**How does silane growth on Si(100) scale when H₂ desorption is second order?**

I'm modelling SiH₄ on Si(100) at 750 °C. Silane needs two free sites, and H₂ leaves at k₂Nₛθ² molecules per area and time. When is growth proportional to flux, when does it saturate, and where is the crossover?

**Answer**

One ratio decides it: u = 2S₀F/(k₂Nₛ). Growth is proportional to flux for u ≪ 1 and saturates for u ≫ 1.

**Growth law**

F is the silane flux onto the surface, S₀ the reaction probability on the bare surface, Nₛ the site density and θ the fraction of sites holding one H. Assume steady state, random site occupation, and that each reacted SiH₄ adds one Si to the film and four H to the surface. H leaves only as H₂, and growth renews the sites. Then

R = S₀F(1−θ)² (Si atoms per area and time)
4S₀F(1−θ)² = 2k₂Nₛθ² (H balance)

The balance gives θ/(1−θ) = √u, so

θ = √u/(1+√u)
R = S₀F/(1+√u)²

**Dimensional analysis**

R and F have dimension 1/(area·time), k₂ 1/time and Nₛ 1/area; S₀ is a pure number. Hence R/(k₂Nₛ) depends on F/(k₂Nₛ) and S₀. The balance contains these two only as a product, which leaves one curve. With J = k₂Nₛ/2,

R/J = u/(1+√u)², u = S₀F/J

**Limits**

- Small u (small F or S₀, large k₂ or Nₛ): R = S₀F(1 − 2√u + 3u − …)
- Large u (large F, small k₂ or Nₛ): R = J(1 − 2/√u + 3/u − …)

Since S₀ ≤ 1, raising S₀ leads to saturation only if F ≫ J.

The local flux order is d ln R/d ln F = 1−θ. It falls from 1 to 0, while the order in k₂ or Nₛ is θ.

**Crossovers**

The two leading laws meet at u = 1. There θ = 1/2, the flux order is 1/2, and R is a quarter of either law. Varying one parameter at a time:

- F× = k₂Nₛ/(2S₀)
- S₀× = k₂Nₛ/(2F)
- k₂× = 2S₀F/Nₛ
- Nₛ× = 2S₀F/k₂

For temperature, take k₂ = ν exp(−E/k_BT) with the other parameters fixed. The apparent activation energy k_BT² d ln R/dT is then θE, and for νNₛ > 2S₀F

T× = E/[k_B ln(νNₛ/(2S₀F))]

**Numbers at 750 °C**

Take F = 3 × 10¹⁶ cm⁻² s⁻¹ and these assumed model parameters: S₀ = 0.01, Nₛ = 6.8 × 10¹⁴ cm⁻², ν = 10¹⁵ s⁻¹, E = 2.5 eV.

- k₂ = 485 s⁻¹, u = 0.00182, θ = 0.0409
- R = 2.76 × 10¹⁴ cm⁻² s⁻¹, or 0.406 layers per second at Nₛ atoms per layer
- R/(S₀F) = 0.920; the first correction alone gives 0.915
- flux order 0.959, apparent activation energy 0.102 eV
- F× = 1.65 × 10¹⁹ cm⁻² s⁻¹, k₂× = 0.882 s⁻¹, Nₛ× = 1.24 × 10¹² cm⁻²
- T× = 837 K, against a growth temperature of 1023 K

The model surface is therefore on the low-coverage side. Here S₀× = 5.50 exceeds 1, so no change in S₀ alone can reach the crossover at this flux.

u = S₀F/J is varied here, with R/J from the growth law plotted beside the smaller of the two leading laws; R/J depends on u alone, so no other parameter needs fixing. The growth law approaches the leading laws at both ends and falls furthest below them at the crossover, u = 1. The model surface at 750 °C, with u = 0.00182, lies on the rising side, where growth is nearly proportional to flux.

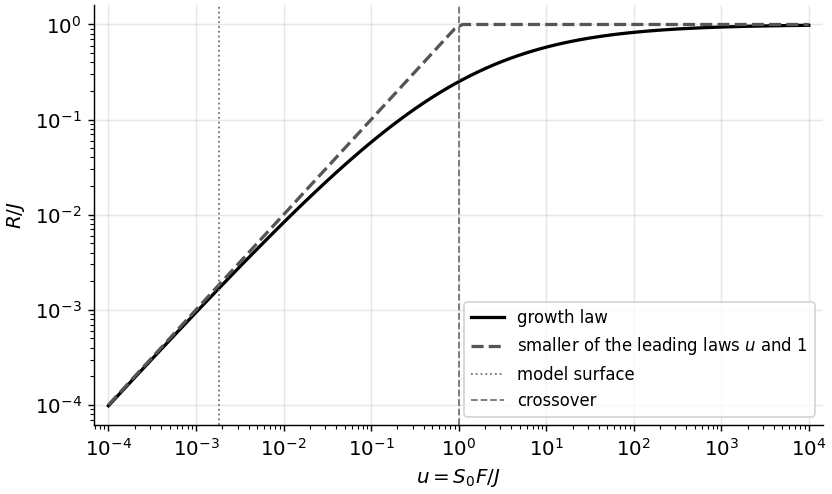

For a flux budget, use (1+√u)⁻² ≥ 1−2√u: the loss relative to S₀F stays below a fraction δ if F < δ²F×/4. For δ = 0.1 that means F < 4.12 × 10¹⁶ cm⁻² s⁻¹, which the chosen flux satisfies.